LARGEST LAG BETWEEN BEAM AND COLUMN UNDER THE TANGENT RULE

1. Statement

Let a collimated vapour beam arrive on a flat substrate at the angle α from the substrate normal, and let the film grow as straight columns that lean toward the source at the angle β from the same normal. Assume that the two angles obey the tangent rule

  tan β = (1/2) tan α,  0 ≤ α < π/2.  (1)

The lag of the column behind the beam, δ = α − β, then has the following properties.

(a) The lag is zero at normal incidence and tends to zero at grazing incidence. Between these limits it is positive and has a single maximum, at the beam angle

  αₘ = arctan √2 = 54.74°.  (2)

(b) The largest lag is

  δₘ = arctan[1/(2√2)] = arcsin(1/3) = 19.47°.  (3)

(c) At the maximum the column tilt is the complement of the beam angle:

  βₘ = arctan(1/√2) = π/2 − αₘ = 35.26°.  (4)

(d) For a beam angle α = αₘ + ε, with ε in radians,

  δ = δₘ − ε²/√2 − ε³/2 + O(ε⁴).  (5)

(e) Each lag δ₀ with 0 < δ₀ < δₘ is produced by two beam angles,

  α± = π/4 + δ₀/2 ± (1/2) arccos(3 sin δ₀),  (6)

and the lag exceeds δ₀ between them.

2. Premises and conventions

P1. The substrate is a plane. The beam has a single direction, which stays fixed relative to the substrate while the film grows. The z axis is the substrate normal and points into the vapour. The x axis lies in the substrate and points toward the side on which the source stands. The x–z plane is the plane of incidence, and vectors in it are written as pairs (x, z). The unit vector from the substrate toward the source is

  b = (sin α, cos α).

P2. The columns are straight and parallel, and their axes lie in the plane of incidence. The unit vector along an axis, from foot to top, is

  c = (sin β, cos β),

with β between −π/2 and π/2. A positive β means that the column leans toward the source.

P3. The angles obey equation (1) over the whole interval 0 ≤ α < π/2. The rule, including its coefficient 1/2, is an assumption that defines the growth model, and the results are consequences of it.

Both α and β are measured from the normal. Angles in formulas are in radians, and numerical values in degrees carry the degree sign. Inverse trigonometric functions take their principal values. A prime denotes differentiation with respect to α, and the subscript m marks a value at the maximum of the lag.

3. Proof

Step 1. The lag is the angle between beam and column.

At α = 0, equation (1) gives β = 0 and hence δ = 0. For 0 < α < π/2 the tangent of α is positive, so (1) gives 0 < tan β < tan α. The tangent increases strictly between −π/2 and π/2, and therefore

  0 < β < α < π/2,  0 < δ < π/2.  (7)

The column axis thus lies between the normal and the direction of the source. The scalar product of the two unit vectors is

  b·c = sin α sin β + cos α cos β = cos(α − β) = cos δ,

so δ is the angle that they enclose. Since δ is acute, tan δ and sin δ both increase strictly with δ. A maximum of either function is a maximum of the lag itself.

Step 2. The lag as a function of the beam angle.

Put t = tan α. As α runs from 0 toward π/2, t runs once through all values from 0 toward infinity. By (1), tan β = t/2. The subtraction formula for the tangent gives

  tan δ = (tan α − tan β)/(1 + tan α tan β) = (t/2)/(1 + t²/2).

Multiplying numerator and denominator by 2,

  tan δ = t/(2 + t²).  (8)

The right side vanishes at t = 0 and tends to zero as t tends to infinity. By (7) the lag is acute, so it tends to zero at grazing incidence as well. This proves the two limits in (a).

Step 3. The upper bound and the angle at which it is reached.

Subtract (8) from 1/(2√2) and bring the terms to a common denominator:

  1/(2√2) − tan δ = (2 + t² − 2√2 t)/[2√2 (2 + t²)].

The numerator is a perfect square, so

  1/(2√2) − tan δ = (t − √2)²/[2√2 (2 + t²)].  (9)

The denominator is positive. The numerator is zero at t = √2 and positive for every other t. Hence tan δ takes the value 1/(2√2) at tan α = √2 and is smaller at every other beam angle. By Step 1 the same point is the global maximum of δ. This proves (2) and the first form of (3).

Step 4. The angles at the maximum.

For an acute angle with tangent q, the sine is q/√(1 + q²) and the cosine is 1/√(1 + q²). With q = 1/(2√2) one has 1 + q² = 9/8, so that

  sin δₘ = [1/(2√2)] × (2√2/3) = 1/3.

This is the second form of (3) and completes (b). With q = √2 the same formulas give

  sin αₘ = √(2/3),  cos αₘ = 1/√3.  (10)

Equation (1) gives tan βₘ = √2/2 = 1/√2, and so tan αₘ tan βₘ = 1. Two acute angles whose tangents are reciprocal add up to π/2. This proves (c).

Step 5. The lag rises on one side of the maximum and falls on the other.

Differentiate (1) with respect to α:

  (1 + tan²β) β′ = (1/2)(1 + tan²α).

Insert tan β = t/2 and solve for β′. Then multiply numerator and denominator by cos²α and use sin²α = 1 − cos²α:

  β′ = 2(1 + t²)/(4 + t²) = 2/(4 cos²α + sin²α) = 2/D,  (11)

where D = 1 + 3 cos²α. The slope of the lag is therefore

  δ′ = 1 − 2/D = (3 cos²α − 1)/(1 + 3 cos²α).  (12)

The cosine decreases strictly on the interval, and by (10) the numerator of (12) vanishes at αₘ. Thus δ′ is positive for α < αₘ and negative for α > αₘ. The lag rises strictly up to αₘ and falls strictly beyond it, so there is no second maximum. This completes (a).

Equation (11) also gives the reason for the maximum. The rate β′ at which the column turns with the beam is 1/2 at normal incidence, equals 1 at αₘ, and tends to 2 at grazing incidence. The lag grows while the column turns more slowly than the beam, and shrinks once the column turns faster.

The monotonic behaviour allows P3 to be weakened. If (1) is assumed on a smaller closed interval of beam angles that contains αₘ, the largest lag on that interval is still δₘ. If the interval does not contain αₘ, the largest lag occurs at the end nearer to αₘ.

Step 6. The shape of the maximum.

Since D′ = −6 sin α cos α, differentiation of (12) gives

  δ″ = 2D′/D² = −12 sin α cos α/D².  (13)

This is negative for 0 < α < π/2, so the lag is a strictly concave function of the beam angle. A further differentiation, by the product rule, gives

  δ‴ = −12(cos²α − sin²α)/D² − 144 sin²α cos²α/D³.  (14)

At the maximum, (10) yields D = 2, sin α cos α = √2/3 and cos²α − sin²α = −1/3. Substitution in (13) and (14) gives

  δ″(αₘ) = −12(√2/3)/4 = −√2,

  δ‴(αₘ) = 1 − 4 = −3.

Because D is at least 1, the lag has continuous derivatives of every order, and Taylor's theorem applies about αₘ. The linear term vanishes by (12). The quadratic coefficient is δ″(αₘ)/2 = −1/√2, and the cubic coefficient is δ‴(αₘ)/6 = −1/2. This proves (5), which is statement (d).

Since β = α − δ, the corresponding expansion of the column tilt is

  β = βₘ + ε + ε²/√2 + ε³/2 + O(ε⁴).  (15)

To first order, a small change of the beam angle about αₘ turns the column by the same amount and leaves the lag unchanged. The cubic term in (5) shows that, for small displacements of equal size, the lag drops more on the grazing side of the maximum than on the side toward the normal.

The peak of the lag is lopsided: δ climbs slowly from zero at normal incidence to δₘ = 19.47° at αₘ = 54.74°, then falls more steeply to zero at grazing incidence. The figure shows the exact lag (8) against the beam angle, together with the parabola δₘ − ε²/√2 from (5), cut off at zero. The parabola follows the lag closely near the maximum, but lies below it on the side toward the normal and above it on the grazing side.

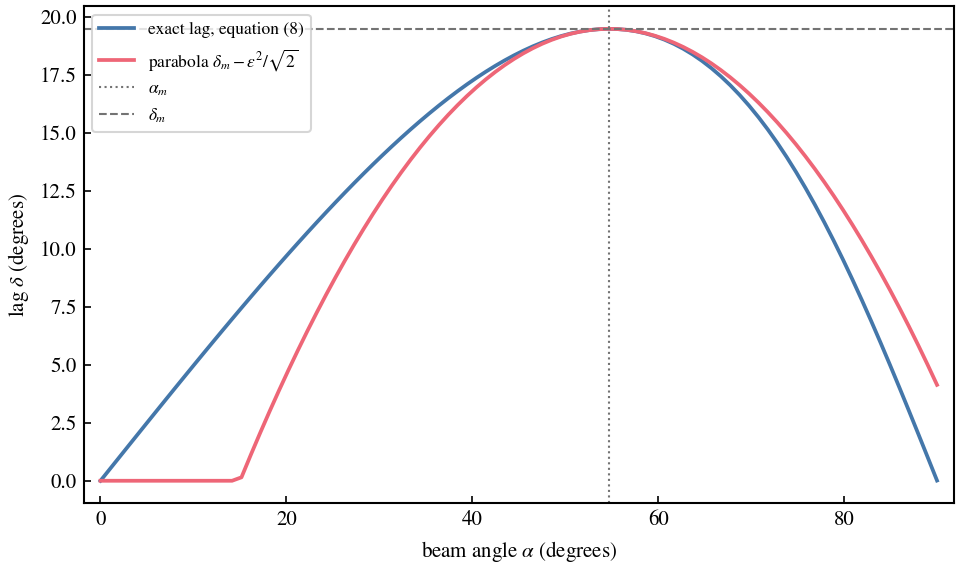

Step 7. The two beam angles that give the same lag.

The addition formulas for the sine can be written as

  sin(α + β) = cos α cos β (tan α + tan β),

  sin(α − β) = cos α cos β (tan α − tan β).

By (1), the bracket in the first line is 3 tan β and that in the second is tan β. Hence

  sin δ = cos α sin β = (1/3) sin(α + β).  (16)

Now fix a lag δ₀ with 0 < δ₀ < δₘ. By Steps 2 and 5 and the intermediate value theorem, the lag takes this value once below αₘ and once above it. At either of these beam angles β = α − δ₀, so (16) becomes

  sin(2α − δ₀) = 3 sin δ₀.

By (3) the right side lies between 0 and 1. By (7) the argument 2α − δ₀ = α + β lies between 0 and π. In that interval the sine takes the value 3 sin δ₀ at two points, placed symmetrically about π/2:

  2α − δ₀ = π/2 ± arccos(3 sin δ₀).

These two points must belong to the two beam angles just found. Solving for α gives (6). By Step 5 the lag exceeds δ₀ between α₋ and α₊, which completes (e).

Subtracting the two solutions gives the width of the interval of beam angles on which the lag is at least δ₀:

  W = α₊ − α₋ = arccos(3 sin δ₀).  (17)

As δ₀ tends to δₘ, the width tends to zero and both solutions tend to π/4 + δₘ/2, which therefore equals αₘ.

4. Consequences for shadowing

Two further premises connect the lag with the shadow of a column and with the flux on its sides.

P4. Atoms travel in straight lines along −b and are counted where they first strike a surface. The beam carries J atoms per unit time through unit area perpendicular to b. An unscreened surface element with outward unit normal v then receives the flux J b·v if b·v is positive, and no direct flux otherwise.

P5. Each column has two plane side faces that are parallel to its axis and perpendicular to the plane of incidence.

Place the foot of a column axis at the origin, and let d be the film thickness. The length ℓ of the axis and the overhang X of its top are

  ℓ = d/cos β,  X = d tan β.  (18)

The ray through the top of the axis moves by −d tan α along x while it descends through the height d. Continued to the substrate plane, it arrives at

  x = d tan β − d tan α = −d tan β = −X,

where (1) was used. The geometric shadow of the axis thus reaches as far behind the foot as the top overhangs in front of it.

Seen from the source, the axis is foreshortened. It makes the angle δ with b, so its projection on a plane perpendicular to the beam has the length

  p = ℓ sin δ = X cos α,  (19)

where the second form follows from (16) and (18). By (3), p is at most ℓ/3, and it reaches this value at αₘ.

The side faces of P5 have the outward normals w and −w, with w = (cos β, −sin β). The face with normal w is the overhanging one, turned toward the source and the substrate. For it,

  b·w = sin α cos β − cos α sin β = sin δ.

At oblique incidence this is positive. The opposite face therefore receives no direct flux, and the unscreened part of the overhanging face receives

  Jₛ = J sin δ ≤ J/3.  (20)

The lag is thus the glancing angle of the beam on this face, and at fixed J the side flux is greatest at αₘ. The flux on the bare substrate is J cos α. By (16), the ratio of the side flux to the substrate flux is sin β, which increases over the whole range of α. The maximum in (20) consequently refers to a fixed flux in the beam, as distinct from a fixed flux on the substrate.

5. Dependence on the coefficient of the rule

Replace (1) by tan β = k tan α, with a constant k between 0 and 1. Step 1 holds unchanged. The two brackets in Step 7 become (1 + k) tan α and (1 − k) tan α, so that

  sin δ = [(1 − k)/(1 + k)] sin(α + β).  (21)

The sum α + β increases continuously and strictly from 0 toward π, and so passes once through π/2. There the right side of (21) is greatest, and tan α tan β = k tan²α = 1. It follows that

  tan αₘ = 1/√k,  sin δₘ = (1 − k)/(1 + k).  (22)

Setting k = 1/2 recovers (2) and (3) by a route independent of Step 3. The relation αₘ + βₘ = π/2 holds for every such k, whereas the values √2 and 1/3 belong to the coefficient 1/2.

6. Numerical illustration: a model cobalt tape film

Consider cobalt evaporated onto a flat stretch of magnetic tape, with the beam held at α = 55° from the normal. The film is represented by a model that obeys P1 to P5, with the assumed coefficient 1/2 and an assumed thickness d = 200 nm. All values below are those of this model.

The beam angle has tan α = 1.4281, so equation (1) gives

  tan β = 0.7141,  β = 35.53°.

Equation (8) gives

  tan δ = 0.353536,  δ = 19.4704°,

to be compared with the largest possible lag, δₘ = 19.4712°.

The beam lies above αₘ by ε = 0.2644°, or 0.004614 rad. The difference δₘ − δ, taken directly from (3) and (8), is 1.511 × 10⁻⁵ rad. The quadratic term of (5) gives 1.506 × 10⁻⁵ rad for this difference, and the quadratic and cubic terms together give 1.511 × 10⁻⁵ rad.

Turning the beam by 5° to either side gives the following values from (1) and (8).

  Beam angle α    Column tilt β    Lag δ
  50.00°          30.79°           19.21°
  55.00°          35.53°           19.47°
  60.00°          40.89°           19.11°

Across this range the column tilt changes by 10.10°. The lag falls short of δₘ by 0.26° at the lower end and by the larger amount 0.36° at the upper end.

To find the beam angles for which the lag stays within 0.5° of its maximum, set δ₀ = 18.97° in (6). The limits are α₋ = 48.10° and α₊ = 60.87°, and by (17) the interval has the width W = 12.77°.

At the beam angle of 55°, equation (18) gives a column length ℓ = 246 nm and an overhang X = 143 nm, which is also the length of the shadow of the axis behind its foot. By (19) the axis presents to the beam a projected length p = 81.9 nm. By (20) the unscreened part of the overhanging face receives the fraction Jₛ/J = 0.33332 of the beam flux, against the upper bound of 1/3 set by the largest lag.